Chaos-assisted tunnelling splittings: a wrong variance and its repair

1. Beside "a doublet coupled to chaotic levels": premises for the wrong attempt of comment 2 and for its repair

Levels and couplings are written as frequencies and form a real symmetric matrix, with no loss. A mirror symmetry divides the matrix into an even and an odd block. Each block holds one regular state at the same frequency E, so there is no direct splitting. That state is coupled by elements v_k to chaotic levels E_k of its own parity, whose mean density is ρ per parity.

The v_k are Gaussian with zero mean and mean square v², independent of one another and of the levels. E falls at a uniformly random place in each chaotic spectrum. The two blocks are independent and have the same statistics. The coupling is weak, ρv ≪ 1, and ⟨…⟩ denotes the ensemble average.

Second-order perturbation theory gives the shift δ in each block and the signed splitting s:

δ = Σ_k v_k²/(E − E_k),   s = δ₊ − δ₋.   (1)

The sum is taken symmetrically about E. Throughout, Γ stands for 2πρv².

2. The wrong attempt: "quote the root-mean-square splitting"

Take the chaotic levels as an evenly spaced ladder. E lies a fraction u of a spacing above a rung, and the mean of u is 1/2, so put

E − E_k = (k + 1/2)/ρ,   k any integer.   (W1, wrong)

The terms k and −k − 1 cancel on average, so δ has zero mean. A Gaussian coupling has ⟨v_k⁴⟩ = 3v⁴, so v_k² has variance 2v⁴. With Σ_k 1/(k + 1/2)² = π²,

⟨δ²⟩ = 2v⁴ρ² Σ_k 1/(k + 1/2)² = 2π²ρ²v⁴.   (W2, wrong)

The variances of the two independent blocks add:

⟨s²⟩ = 4π²ρ²v⁴,   s_rms = 2πρv² = Γ.   (W3, wrong)

The attempt concludes, wrongly, that the mean of N independent signed splittings scatters by Γ/√N and that the coupling can be recovered as v = √[s_rms/(2πρ)].

3. The symptom: the tail is too heavy for the quoted variance

By Chebyshev's inequality, (W3) requires the probability P(|s| > y) to be at most Γ²/y². But a single term of (1) exceeds y in magnitude whenever its level lies within v_k²/y of E, a window of width 2v_k²/y. For y ≫ Γ this event is rare and the one term dominates the sum. Counting both blocks,

P(|s| > y) ≈ 2 × ρ × 2v²/y = 2Γ/(πy).   (2)

A tail falling as 1/y overtakes any bound falling as 1/y². No finite variance is compatible with (2).

The same fault shows in a sample. For large N, the largest of N independent magnitudes stays below y with probability exp[−2NΓ/(πy)], so its median is 2NΓ/(π ln 2). The sample's root mean square is at least its largest magnitude divided by √N. Its median is therefore at least 2Γ√N/(π ln 2), which grows with the sample instead of settling at Γ.

4. The faulty line is (W1)

That line averages a denominator before taking its reciprocal. Keep u instead, and use Σ_k 1/(k + u) = π cot πu and Σ_k 1/(k + u)² = π²/sin² πu. Averaging over the couplings at fixed u gives

⟨δ²⟩_u = π²ρ²v⁴ (cot² πu + 2/sin² πu).   (3)

Line (W2) is the value of (3) at u = 1/2, which is its minimum. The integral of (3) over ε < u < 1 − ε is

π²ρ²v⁴ [(6/π) cot πε − 1 + 2ε],

and this diverges as 6ρ²v⁴/ε when ε → 0. The finite answer (W3) arose because (W1) removed the close approaches that make the variance of (1) infinite.

5. Beside "the shift is Cauchy distributed": the mended derivation

Seek the distribution before any moment. Place M levels of one parity at arbitrary positions E_j in an interval of length L = M/ρ, and repeat them periodically with their couplings. Then (1) sums to

δ(E) = (π/L) Σ_j v_j² cot[π(E − E_j)/L].   (4)

Continue E into the upper half-plane. Each term of (1) acquires a negative imaginary part, so for t > 0 the function exp(−itδ) is analytic, periodic and of modulus at most 1. Apply Cauchy's theorem to a rectangle one period wide. Its vertical sides cancel, so the average over a period is the same at every height.

As the height goes to zero, dominated convergence turns this average into the average over real E. As the height goes to infinity, each cotangent tends to −i, and δ tends to −iγ with γ = (π/L) Σ_j v_j². Equating the two limits, and treating t < 0 by complex conjugation,

⟨exp(−itδ)⟩ = exp(−γ|t|).   (5)

This is the characteristic function of a Cauchy distribution of half-width γ. As M → ∞, the law of large numbers gives γ = πρv². The positions E_j have dropped out, so (5) holds with or without level repulsion, and the choice of a ladder was not the fault.

The characteristic functions of the two independent blocks multiply to exp(−2γ|t|). Half-widths therefore add, and the splitting has the density

p(s) = Γ/[π(s² + Γ²)],   Γ = 2πρv².   (6)

Its tail reproduces (2). The scale Γ in (W3) is thus a half-width, misreported as a standard deviation.

6. Beside "the typical splitting": which averages exist

Under (6), |s| = Γ tan θ with θ uniform between 0 and π/2. The median of |s| is therefore Γ, and

⟨|s|^q⟩ = Γ^q/cos(πq/2)   for −1 < q < 1.   (7)

For q ≥ 1 the integral diverges, which rules out both the arithmetic mean of |s| and the variance. The logarithm of (7) expands as q ln Γ + π²q²/8 + …, and its coefficients give the cumulants of ln|s|: the mean is ln Γ and the variance is π²/4.

The geometric mean exp⟨ln|s|⟩ is consequently Γ. Estimated from N independent doublets, its logarithm has standard deviation π/(2√N). By contrast, the arithmetic mean of N signed splittings has the characteristic function [exp(−Γ|t|/N)]^N = exp(−Γ|t|). It is distributed as widely as a single splitting, whatever N may be.

7. Beside "cut off by avoided crossings"

Equation (1) requires |E − E_k| ≫ |v_k|. To leading order in ρv, a violation involves one chaotic level at a time. Call its detuning x = E − E_k and its coupling w, and diagonalise the 2 × 2 problem. By convention, the member of the doublet is the eigenstate with the larger regular weight. Its shift is

δ = sgn(x) [√(x²/4 + w²) − |x|/2],   so that   |x| = w²/|δ| − |δ|.   (8)

This tends to w²/x at large detuning and is bounded in magnitude by |w|.

The detuning is uniform with density ρ, and |dx/dδ| = w²/δ² + 1. With two signs of x and two blocks, the magnitude y = |s| has the density

g(y) = 4ρ ⟨(w²/y² + 1) Θ(|w| − y)⟩   for y ≫ Γ,   (9)

where Θ is the unit step and the average runs over w. The Gaussian weight of w cuts this density off near y = v. For y ≪ v it reduces to 4ρv²/y² = 2Γ/(πy²), the tail of |s| under (6). The two forms can thus be joined at any y₀ with Γ ≪ y₀ ≪ v.

8. Beside "the moments depend on the cutoff"

The results of this comment hold to leading order in ρv.

For the second moment, the region below y₀ contributes a term of order Γy₀, smaller than ρv³ by a factor of order y₀/v. The integral of y²g(y) gives 4ρ⟨|w|³ + |w|³/3⟩. With the Gaussian value ⟨|w|³⟩ = 2√(2/π) v³,

⟨s²⟩ = (16/3) ρ⟨|w|³⟩ = (32/3) √(2/π) ρv³.   (10)

Hence s_rms/Γ = 0.464/√(ρv). Line (W3) has the wrong powers of both ρ and v, and no constant factor can repair it.

For the mean magnitude, (6) contributes (2Γ/π) ln(y₀/Γ) below y₀, and (9) contributes 4ρ⟨w² ln(|w|/y₀) + w²/2⟩ above it. Since 4ρv² = 2Γ/π, the joining point cancels. For Gaussian couplings ⟨w² ln(|w|/v)⟩ = v²[1 − (C + ln 2)/2], with C Euler's constant, and so

⟨|s|⟩ = (2Γ/π) [⟨w² ln(|w|/Γ)⟩/v² + 1/2] = (2Γ/π) [ln(v/Γ) + (3 − C − ln 2)/2].   (11)

For the geometric mean, (8) shows that the true shift is the perturbative one multiplied by 1 − z², where z = |δ|/|w|. Averaging the logarithm of this factor with the weight in (9) gives

⟨ln|s|⟩ − ln Γ = 4ρ⟨|w|⟩ ∫₀¹ (1/z² + 1) ln(1 − z²) dz = −8ρ⟨|w|⟩ = −8√(2/π) ρv.   (12)

As ρv → 0 the geometric mean tends to Γ, while the ratios of the arithmetic mean and of s_rms to Γ grow without bound.

The coupling strength ρv alone fixes these three ratios, which are plotted from (10), (11) and (12) on logarithmic axes, with a horizontal line at the value Γ that (W3) claims for the root mean square. As the coupling weakens, the true root mean square moves away from that line as 1/√(ρv), and the mean magnitude does so logarithmically. Only the geometric mean approaches the line, from slightly below.

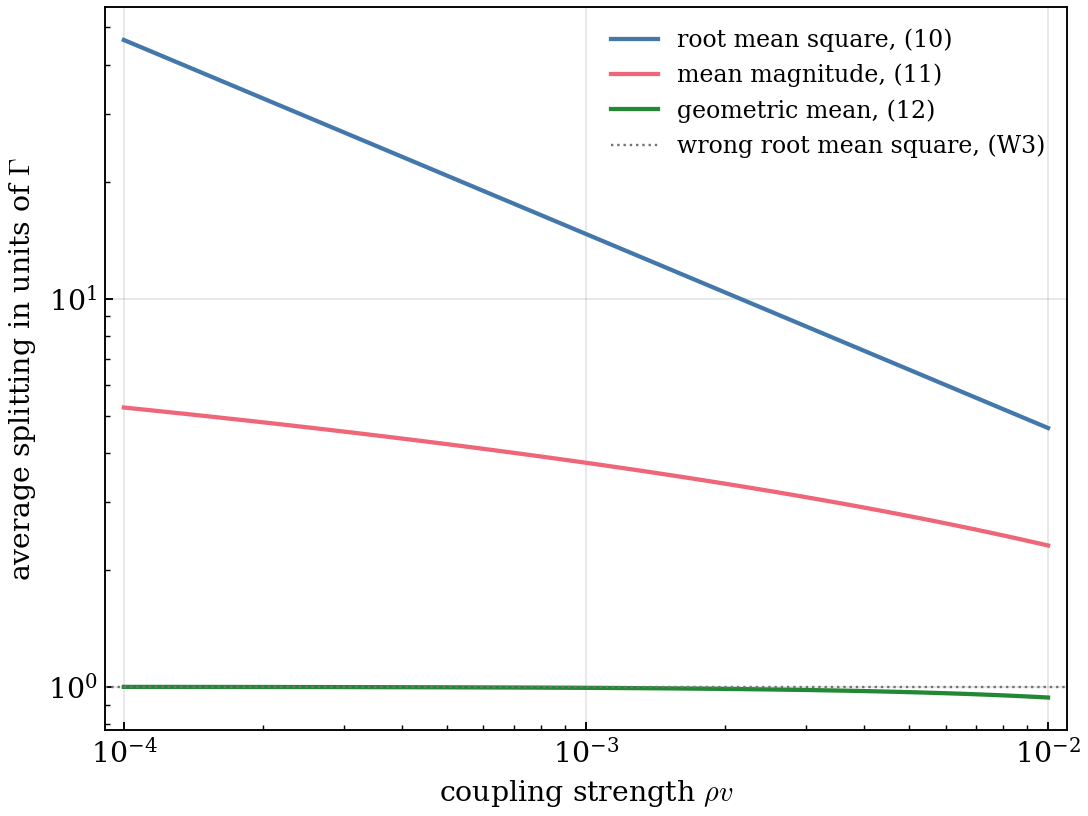

9. Beside "to leading order": a check without perturbation theory

Take a ladder with all couplings equal to w, and E a distance x above a rung. The eigenvalue condition is δ = γ cot[πρ(x + δ)], with γ = πρw². An eigenstate has regular weight 1/(1 + π²ρ²w² + δ²/w²), so the root nearest E is the one to follow. For 0 < x < 1/(2ρ) it obeys

x = arctan(γ/δ)/(πρ) − δ,

and negative x gives the mirror image. The density of δ is then γ/[π(δ² + γ²)] + ρ, up to the magnitude at which x = 0.

For two independent blocks with ρw = 0.00457, numerical integration of this density gives a root-mean-square splitting 0.992 times that from (10), and a mean magnitude 1.003 times that from (11). Both formulas are taken here in their first forms, with |w| = v.

10. The size of the error in a superconducting niobium annular billiard

The model is a flat microwave cavity whose walls are treated as perfect conductors, so no property of niobium enters. Its height is below c/(2f), where c is the speed of light and f the frequency, so the modes obey the two-dimensional Helmholtz equation. The cavity lies between a circle of assumed radius 120 mm and an off-centre disc of assumed radius 50 mm, which leaves an area A = 374 cm². The line through the two centres is the mirror axis. The doublet consists of the even and odd combinations of two counter-rotating whispering-gallery waves.

The area term of Weyl's law counts πAf²/c² modes below f. Half belong to each parity, and an assumed fraction η = 0.7 of them is chaotic, so ρ = ηπAf/c². This density is taken as constant at its value for an assumed f = 10 GHz, which makes the spacing 1/ρ = 109 MHz. An assumed coupling v = 0.5 MHz gives ρv = 0.00457. The model's splittings are then:

Half-width, median and geometric mean from (6): Γ = 14.4 kHz
Geometric mean with the cutoff, from (12): 14.0 kHz
Arithmetic mean of |s| with the cutoff, from (11): 40.4 kHz
Root mean square with the cutoff, from (10): 98.6 kHz
Root mean square claimed by the wrong line (W3): 14.4 kHz

The attempt understates the root mean square by a factor of 6.87 and the variance by a factor of 47. The growth with sample size found in comment 3 holds while the largest splitting stays well below v, that is, for N well below ln 2/(4ρv) = 38.

The error carries over to the inferred coupling. Setting the ensemble's root mean square equal to 2πρv² returns 1.31 MHz instead of 0.5 MHz, and using the arithmetic mean of |s| returns 0.838 MHz. The geometric mean returns 0.493 MHz. Under (6), estimating that geometric mean from 100 independent doublets with the same ρ and v fixes ln v with a standard deviation of π/(4√N) = 0.079.